# Geometric pumping through a level in the sequential-tunnelling regime

## 1. Premises and conventions

1. A localised level of energy $\varepsilon(t)$ is coupled to two electrodes $\alpha=L,R$. Both are in equilibrium at the same temperature $T>0$ and chemical potential $\mu$ (zero bias), so they share the Fermi function
$$f(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.$$
2. The level has $g$ states and holds at most one electron. A spinless level has $g=1$. A spin-degenerate level with infinite charging energy has $g=2$; tunnelling conserves spin and does not depend on it.
3. Tunnelling is sequential: the occupation probabilities obey a Markov master equation with golden-rule rates taken at the instantaneous parameters. With matrix element $M_\alpha$ and density of states per spin $\rho_\alpha$ at the energy $\varepsilon$,
$$\Gamma_\alpha=\frac{2\pi}{\hbar}|M_\alpha|^2\rho_\alpha,\qquad \Gamma=\Gamma_L+\Gamma_R .$$
The $\Gamma_\alpha$ are rates (inverse times). This description is assumed together with $\hbar\Gamma\ll k_BT$, $\hbar\omega\ll k_BT$ and $\hbar|\dot\varepsilon|\ll(k_BT)^2$, where $\omega$ is the angular frequency of the drive.
4. $\varepsilon$, $\Gamma_L$ and $\Gamma_R$ are fixed, $2\pi$-periodic, twice continuously differentiable functions of the phase $\theta=\omega t$, with $\Gamma>0$ throughout. The period is $\tau=2\pi/\omega$. Slow driving means $\tau\to\infty$ with these functions held fixed.
5. $I_\alpha$ is the mean number of electrons per unit time passing from electrode $\alpha$ into the level. The number entering per cycle is $N_\alpha=\int_0^\tau I_\alpha\,dt$.

## 2. Rate equation

Let $p_\sigma$ be the probability that state $\sigma$ is occupied. The mean occupation is $n=\sum_\sigma p_\sigma$, and by premise 2 the level is empty with probability $1-n$.

Entry needs an empty level and a filled electrode state, and has the rate $\Gamma_\alpha f$. Exit needs an empty electrode state, and has the rate $\Gamma_\alpha(1-f)$. Hence

$$\dot p_\sigma=\sum_\alpha\Gamma_\alpha\,[\,f\,(1-n)-(1-f)\,p_\sigma\,].$$

Summing the term of electrode $\alpha$ over the $g$ states gives its current:

$$I_\alpha=\Gamma_\alpha\,[\,gf(1-n)-(1-f)\,n\,]=\Gamma_\alpha\,[1+(g-1)f]\,(n_{\rm eq}-n),\tag{1}$$

where

$$n_{\rm eq}=\frac{gf}{1+(g-1)f}=\frac{1}{1+e^{(\varepsilon-\mu)/k_BT}/g}.\tag{2}$$

The balance $\dot n=I_L+I_R$ becomes

$$\dot n=-\gamma\,(n-n_{\rm eq}),\qquad \gamma=\Gamma\,[1+(g-1)f].\tag{3}$$

| Level | $n_{\rm eq}$ | $\gamma$ |
|---|---|---|
| spinless | $f$ | $\Gamma$ |
| spin-degenerate, infinite charging energy | $2f/(1+f)$ | $\Gamma(1+f)$ |

For static parameters $n$ relaxes to $n_{\rm eq}$, and both currents vanish.

## 3. Division of the current

At zero bias the two currents in (1) differ by the prefactor $\Gamma_\alpha$ alone. They therefore share $\dot n$ in the ratio $\Gamma_L:\Gamma_R$ at each instant:

$$I_L=\lambda\,\dot n,\qquad I_R=(1-\lambda)\,\dot n,\qquad \lambda=\frac{\Gamma_L}{\Gamma_L+\Gamma_R}\in[0,1].$$

Let $\gamma_{\min}>0$ be the minimum of $\gamma$ over the cycle. By (3), the difference of two solutions decays at least as fast as $e^{-\gamma_{\min}t}$. Every solution thus approaches the periodic one constructed in Section 4. In that periodic state $\oint dn=0$, so

$$N_L=\oint\lambda\,dn,\qquad N_R=-N_L.\tag{4}$$

$N_L$ is therefore the number carried from left to right per cycle. Equation (4) does not use $\omega\ll\Gamma$.

## 4. Slow driving

Define the lag $\delta=n-n_{\rm eq}$. Equation (3) gives

$$\dot\delta=-\gamma\,\delta-\dot n_{\rm eq}.$$

An integrating factor yields the solution

$$\delta(t)=-\int_0^\infty ds\;\dot n_{\rm eq}(t-s)\,\exp\!\Big[-\int_{t-s}^{t}\gamma(t')\,dt'\Big].\tag{5}$$

It is periodic because $\gamma$ and $\dot n_{\rm eq}$ are. The exponential is at most $e^{-\gamma_{\min}s}$. Taking absolute values and integrating first over one period, then over $s$, gives

$$\int_0^\tau|\delta|\,dt\le\frac{V}{\gamma_{\min}},\qquad V=\int_0^\tau|\dot n_{\rm eq}|\,dt .$$

The total variation $V$ is independent of $\tau$.

Insert $n=n_{\rm eq}+\delta$ in (4) and integrate the second term by parts; the boundary term vanishes by periodicity:

$$N_L=N_{\rm geo}-\int_0^\tau\dot\lambda\,\delta\,dt,\qquad N_{\rm geo}=\oint\lambda\,dn_{\rm eq}.$$

Consequently

$$|N_L-N_{\rm geo}|\le\frac{V\max|\dot\lambda|}{\gamma_{\min}}.\tag{6}$$

Since $\dot\lambda=\omega\,d\lambda/d\theta$, the right side falls as $1/\tau$. In the slow limit $N_L\to N_{\rm geo}$, with

$$\boxed{\begin{aligned}N_{\rm geo}&=\oint\frac{\Gamma_L}{\Gamma_L+\Gamma_R}\,df(\varepsilon)&&(g=1),\\ N_{\rm geo}&=\oint\frac{\Gamma_L}{\Gamma_L+\Gamma_R}\,d\!\left[\frac{2f(\varepsilon)}{1+f(\varepsilon)}\right]&&(g=2).\end{aligned}}\tag{7}$$

**First correction.** Write $\delta=-\dot n_{\rm eq}/\gamma+\delta_2$. Substitution gives

$$\dot\delta_2=-\gamma\,\delta_2+\frac{d}{dt}\Big(\frac{\dot n_{\rm eq}}{\gamma}\Big).$$

The source is of order $\tau^{-2}$. Solving as in (5) shows that $\delta_2$ is of the same order, so

$$N_L=N_{\rm geo}+\int_0^\tau\frac{\dot\lambda\,\dot n_{\rm eq}}{\gamma}\,dt+O(\tau^{-2}).\tag{8}$$

The lag is of order $1/\tau$ and drives a current of order $1/\tau$. Over a time $\tau$ this current transfers the finite number $N_{\rm geo}$.

## 5. Geometry

**Area.** The line integral (7) is unchanged by a reparametrisation of time that preserves direction. It is fixed by the oriented loop in the plane with abscissa $\lambda$ and ordinate $n_{\rm eq}$. Green's theorem gives

$$N_{\rm geo}=\iint w(\lambda,n_{\rm eq})\,d\lambda\,dn_{\rm eq},\tag{9}$$

where $w$ is the winding number of the loop about the point, counted positive anticlockwise. For a loop without self-intersections, $N_{\rm geo}$ is the signed enclosed area. Reversing the drive reverses $N_{\rm geo}$. The correction in (8) contains two time derivatives and keeps its sign.

**Control parameters.** Let $\lambda$ and $\varepsilon$ be smooth functions of two controls $X_1,X_2$ that run anticlockwise around a region $S$. Then $N_{\rm geo}=\oint\boldsymbol{\mathcal A}\cdot d\mathbf X$ with the connection $\boldsymbol{\mathcal A}=\lambda\nabla n_{\rm eq}$. In its curl the mixed second derivatives cancel, and Stokes' theorem gives

$$N_{\rm geo}=\iint_S\mathcal B\,dX_1dX_2,\qquad \mathcal B=\frac{dn_{\rm eq}}{d\varepsilon}\,\big(\partial_1\lambda\,\partial_2\varepsilon-\partial_2\lambda\,\partial_1\varepsilon\big).$$

Differentiating (2),

$$\frac{dn_{\rm eq}}{d\varepsilon}=-\frac{1}{4k_BT\cosh^2[(\varepsilon-\varepsilon_*)/2k_BT]},\qquad \varepsilon_*=\mu+k_BT\ln g .$$

Three consequences follow.

- If $\varepsilon$ or $\lambda$ is constant, $N_{\rm geo}=0$. Pumping requires both the level and the coupling ratio to vary.
- Multiplying both rates by a common positive function of time leaves $\lambda$, and hence $N_{\rm geo}$, unchanged.
- By (2), $2f/(1+f)=f(\varepsilon-k_BT\ln2)$. The spin-degenerate level pumps the same $N_{\rm geo}$ as a spinless level with the same $\lambda(t)$ and an energy lower by $k_BT\ln2$.

## 6. Bound on the pumped number

Let $\Delta\lambda\le1$ and $\Delta n<1$ be the ranges (maximum minus minimum) of $\lambda$ and $n_{\rm eq}$ over the cycle. Let $\lambda_m$ be the midpoint of the range of $\lambda$. Because $\oint dn_{\rm eq}=0$,

$$|N_{\rm geo}|=\Big|\oint(\lambda-\lambda_m)\,dn_{\rm eq}\Big|\le\tfrac12\,\Delta\lambda\,V .$$

If the level falls once and rises once per cycle, $V=2\Delta n$, and

$$|N_{\rm geo}|\le\Delta\lambda\,\Delta n<1.\tag{10}$$

By (9), the same bound holds for any loop without self-intersections, since it lies inside a rectangle of sides $\Delta\lambda$ and $\Delta n$. Without such a condition the bound can be exceeded: a loop traversed $m$ times per period pumps $m$ times its area.

A four-stroke cycle attains $\Delta\lambda\,\Delta n$:

1. At $\lambda=\lambda_1$, lower the level from $\varepsilon_*+A$ to $\varepsilon_*-A$.
2. At fixed energy, reduce $\lambda$ to $\lambda_2$.
3. At $\lambda=\lambda_2$, raise the level back to $\varepsilon_*+A$.
4. At fixed energy, restore $\lambda_1$.

Strokes 2 and 4 have $dn_{\rm eq}=0$. Strokes 1 and 3 change $n_{\rm eq}$ by $\pm\tanh(A/2k_BT)$, so

$$N_{\rm geo}=(\lambda_1-\lambda_2)\tanh\frac{A}{2k_BT}.$$

For $\lambda_1=1$, $\lambda_2=0$ and $A/k_BT\to\infty$, this tends to one electron per cycle.

## 7. A solvable drive at finite frequency

Take $g=1$, constant $\Gamma$, and

$$\Gamma_{L,R}=\tfrac12\Gamma\,(1\pm b\cos\theta),\qquad \lambda=\tfrac12(1+b\cos\theta),\qquad 0<b\le1.\tag{11}$$

Integrating (4) by parts gives

$$N_L=\frac b2\int_0^{2\pi}n\,\sin\theta\,d\theta,\tag{12}$$

which selects the first harmonic of $n$. With $r=\omega/\Gamma$, equation (3) reads $r\,dn/d\theta+n=f$, and its harmonics decouple. If the first harmonic of $f$ is $a_s\sin\theta+a_c\cos\theta$, that of $n$ is

$$\frac{(a_s+ra_c)\sin\theta+(a_c-ra_s)\cos\theta}{1+r^2}.$$

Therefore

$$N_L=\frac{\pi b}{2}\,\frac{a_s+ra_c}{1+r^2}.\tag{13}$$

The limit $r\to0$ gives $N_{\rm geo}=\pi ba_s/2$. The term linear in $r$ is $\pi b\,ra_c/2$, equal to the correction in (8).

## 8. Illustration: a model trap at a Si/SiO₂ interface

Model the trap as one level between two electrodes, with the couplings (11) and the energy

$$\varepsilon=\varepsilon_0-A\sin\theta .$$

The temperature is 10 K and the drive frequency is $\nu=\omega/2\pi$ = 10 MHz. The assumed parameters are $\Gamma$ = 10 ns⁻¹, $b$ = 0.8, $A$ = 3 meV and the offsets $\varepsilon_0-\mu$ in the table. The results are those of this model.

Here $k_BT$ = 0.862 meV. The three ratios in premise 3 are $\hbar\Gamma/k_BT$ = 0.0076, $\hbar\omega/k_BT$ = 4.8 × 10⁻⁵ and $\hbar\omega A/(k_BT)^2$ = 1.7 × 10⁻⁴. The slowness parameter is $r$ = 0.00628.

The level falls while $\cos\theta>0$, when the left coupling is the stronger. It fills mainly from the left and empties mainly to the right, so $N_{\rm geo}>0$. Integrating (7) by parts as in (12),

$$N_{\rm geo}=\frac b2\int_0^{2\pi}\frac{\sin\theta\,d\theta}{1+g^{-1}\exp[(\varepsilon_0-\mu-A\sin\theta)/k_BT]}.$$

| $\varepsilon_0-\mu$ (meV) | $N_{\rm geo}$, $g=1$ | $N_{\rm geo}$, $g=2$ |
|---|---|---|
| −2 | 0.471 | 0.353 |
| 0 | 0.673 | 0.654 |
| $k_BT\ln2$ = 0.597 | 0.654 | 0.673 |
| +2 | 0.471 | 0.570 |

The $g=2$ entry in the third row equals the $g=1$ entry in the second, as the shift by $k_BT\ln2$ requires.

The offset $\varepsilon_0-\mu$ is varied continuously in the figure, which shows $N_{\rm geo}$ for both values of $g$ at $T$ = 10 K, $A$ = 3 meV and $b$ = 0.8. The two curves have the same shape and peak at 0.673 where $\varepsilon_0=\varepsilon_*$, so the spin-degenerate one lies 0.597 meV to the right. Pumping dies away once $|\varepsilon_0-\varepsilon_*|$ exceeds $A$, because the level then no longer crosses $\varepsilon_*$ and stays mostly full or mostly empty throughout the cycle.

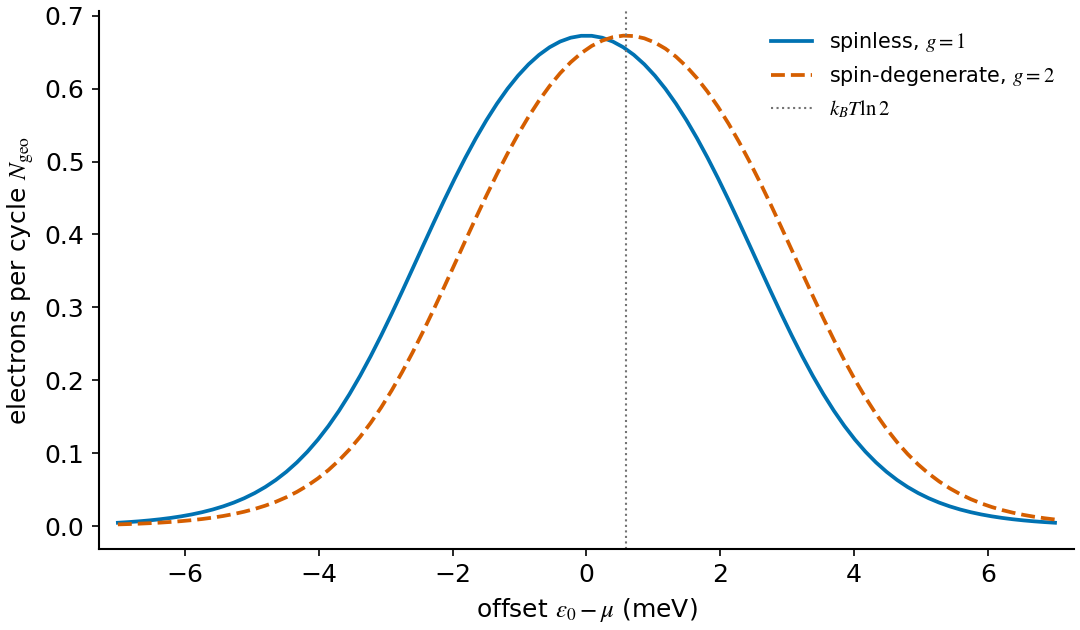

For this drive the integrand of the correction in (8) is $\cos\theta$ times a function of $\sin\theta$, so the correction vanishes for both values of $g$. For the same reason $a_c=0$, and (13) puts the spinless $N_L$ below $N_{\rm geo}$ by the fraction $r^2/(1+r^2)$ = 3.9 × 10⁻⁵.

For the spin-degenerate trap at $\varepsilon_0=\mu$, the ranges are $\Delta\lambda=b$ and $\Delta n$ = 0.927. The bound (10) is then 0.742. With $\max|\dot\lambda|=b\omega/2$, $V=2\Delta n$ and $\gamma_{\min}\ge\Gamma$, equation (6) gives $|N_L-N_{\rm geo}|\le b\,r\,\Delta n$ = 0.0047. Within this error the trap carries 0.654 electrons per cycle from left to right. With $e$ the elementary charge, the mean current at zero bias has the magnitude $e\nu N_{\rm geo}$ = 1.05 pA.